## Failure-free CD window of metal-oxide pillars at 36 nm pitch

### Problem

A metal-oxide resist is patterned into a square array of pillars with pitch $P$ = 36 nm. The critical dimension (CD) $x$ is the mean pillar diameter, so the mean gap between nearest neighbours is $s=P-x$. The pitch is fixed and $x$ is varied. Two stochastic failures are modelled, each with a probability per pillar:

- the pillar is missing, with probability $p_{\rm m}=\exp[-a(x-x_1)]$;
- the pillar merges with a neighbour, with probability $p_{\rm b}=\exp[-b(s-s_2)]$.

The parameters are assumed values of a model system:

| Parameter | Assumed value |
|---|---|
| decay constant $a$ | 2.5 nm$^{-1}$ |
| decay constant $b$ | 2 nm$^{-1}$ |
| CD $x_1$ at which $p_{\rm m}=1$ | 10 nm |
| gap $s_2$ at which $p_{\rm b}=1$ | 9 nm |

The model is applied for $x_1\le x\le P-s_2$, where neither expression exceeds 1. A CD is called failure-free at level $q$, with $0<q<1$, if $p_{\rm m}\le q$ and $p_{\rm b}\le q$.

**(a)** Find the edges and the width of the failure-free window for $q$ = 10⁻⁶.

**(b)** Find the level $q_{\min}$ at which the window closes, and the CD at which this happens.

**(c)** The mean CD varies across the wafer over a total range $w$ = 3 nm. Find the lowest level $q_w$ that the whole range can meet, and the CD on which the range must be centred.

### Solution

**Merging probability in terms of CD.** Inserting $s=P-x$ gives

$$p_{\rm b}=\exp[b(x-x_2)],\qquad x_2=P-s_2 .$$

Here $x_2$ = 36 nm − 9 nm = 27 nm. As $x$ grows, $p_{\rm m}$ falls and $p_{\rm b}$ rises, so the first sets a lower edge and the second an upper edge.

**(a) Edges and width.** Taking the logarithm of $p_{\rm m}\le q$ gives $-a(x-x_1)\le-\ln(1/q)$. Division by $-a$ reverses the inequality:

$$x\ \ge\ x_{\rm lo}=x_1+\frac{1}{a}\ln\frac1q .$$

In the same way, $p_{\rm b}\le q$ gives $b(x-x_2)\le-\ln(1/q)$, hence

$$x\ \le\ x_{\rm hi}=x_2-\frac{1}{b}\ln\frac1q .$$

The width is the difference of the edges:

$$W(q)=x_2-x_1-\left(\frac1a+\frac1b\right)\ln\frac1q .$$

A window exists if $W\ge0$. With $\ln(1/q)$ = 13.82, the edges are

$x_{\rm lo}$ = 10 nm + 13.82/(2.5 nm$^{-1}$) = 15.53 nm,

$x_{\rm hi}$ = 27 nm − 13.82/(2 nm$^{-1}$) = 20.09 nm,

and the width is $W$ = 4.57 nm. Lowering $q$ by a factor of ten narrows the window by $(1/a+1/b)\ln 10$ = 2.07 nm.

Within the window, the probability that a pillar is missing or merged is at most $p_{\rm m}+p_{\rm b}\le 2q$, by the union bound.

**(b) Closure.** Setting $W(q_{\min})=0$ gives

$$\ln\frac{1}{q_{\min}}=\frac{x_2-x_1}{1/a+1/b}=\frac{ab}{a+b}(x_2-x_1),$$

$$q_{\min}=\exp\left[-\frac{ab}{a+b}(x_2-x_1)\right].$$

The combined decay constant is $ab/(a+b)$ = 1.111 nm$^{-1}$, and $x_2-x_1$ = 17 nm. Their product is dimensionless, and $q_{\min}$ = 6.26 × 10⁻⁹. For $q<q_{\min}$ the width formula is negative, so no CD meets both conditions.

At closure the two edges coincide. Inserting $\ln(1/q_{\min})$ into $x_{\rm lo}$ gives

$$x_{\rm c}=x_1+\frac{b}{a+b}(x_2-x_1)=\frac{a x_1+b x_2}{a+b},$$

which is 17.56 nm. At this CD both failure probabilities equal $q_{\min}$.

Which CDs keep both failure probabilities at or below a chosen level, and how far can that level be lowered? The figure shows $p_{\rm m}$ and $p_{\rm b}$ against $x$ for $P$ = 36 nm and the assumed parameters of the table, with horizontal lines at $q$ = 10⁻⁶ and at $q_{\min}$. The failure-free window is the part of the upper line between the two curves; it narrows as the level is lowered and shrinks to a point at their crossing, where the level is $q_{\min}$.

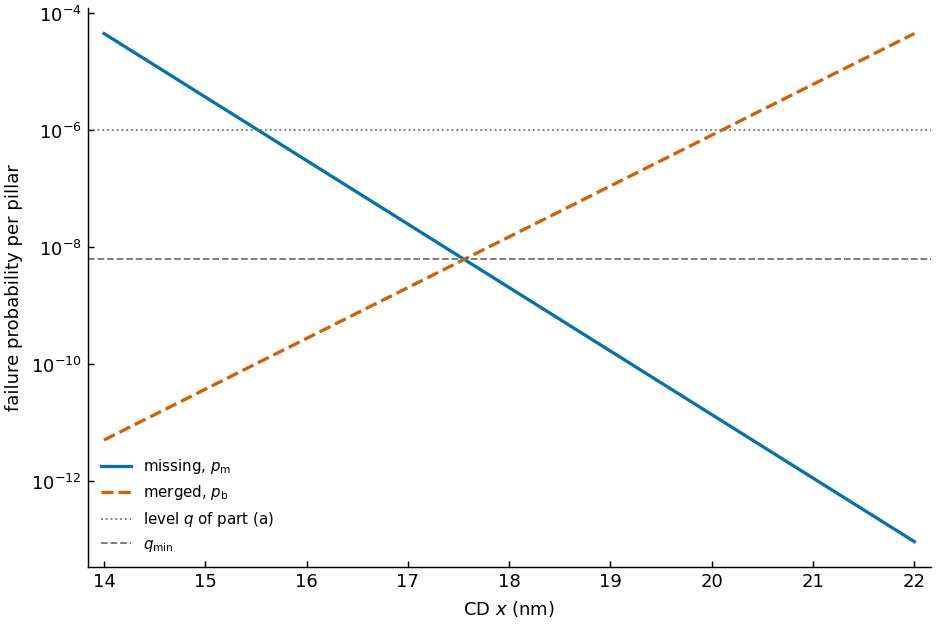

**(c) Window for a finite CD range.** Subtracting $W(q_{\min})=0$ from $W(q)$ gives

$$W(q)=\left(\frac1a+\frac1b\right)\ln\frac{q}{q_{\min}} .$$

This increases with $q$, so the lowest level that accommodates the range follows from $W(q_w)=w$:

$$q_w=q_{\min}\exp\left[\frac{ab}{a+b}\,w\right].$$

The exponent is (1.111 nm$^{-1}$)(3 nm) = 3.33, which gives $q_w$ = 1.76 × 10⁻⁷. The CD range therefore raises the attainable level by a factor of 28.0 above $q_{\min}$.

At $q_w$ the range fills the window, so its centre is the midpoint of the edges:

$$x_{\rm t}=\frac{x_1+x_2}{2}+\frac12\left(\frac1a-\frac1b\right)\ln\frac1{q_w} .$$

This gives $x_{\rm t}$ = 17.72 nm. The mean CD then runs from 16.22 nm, where $p_{\rm m}=q_w$, to 19.22 nm, where $p_{\rm b}=q_w$.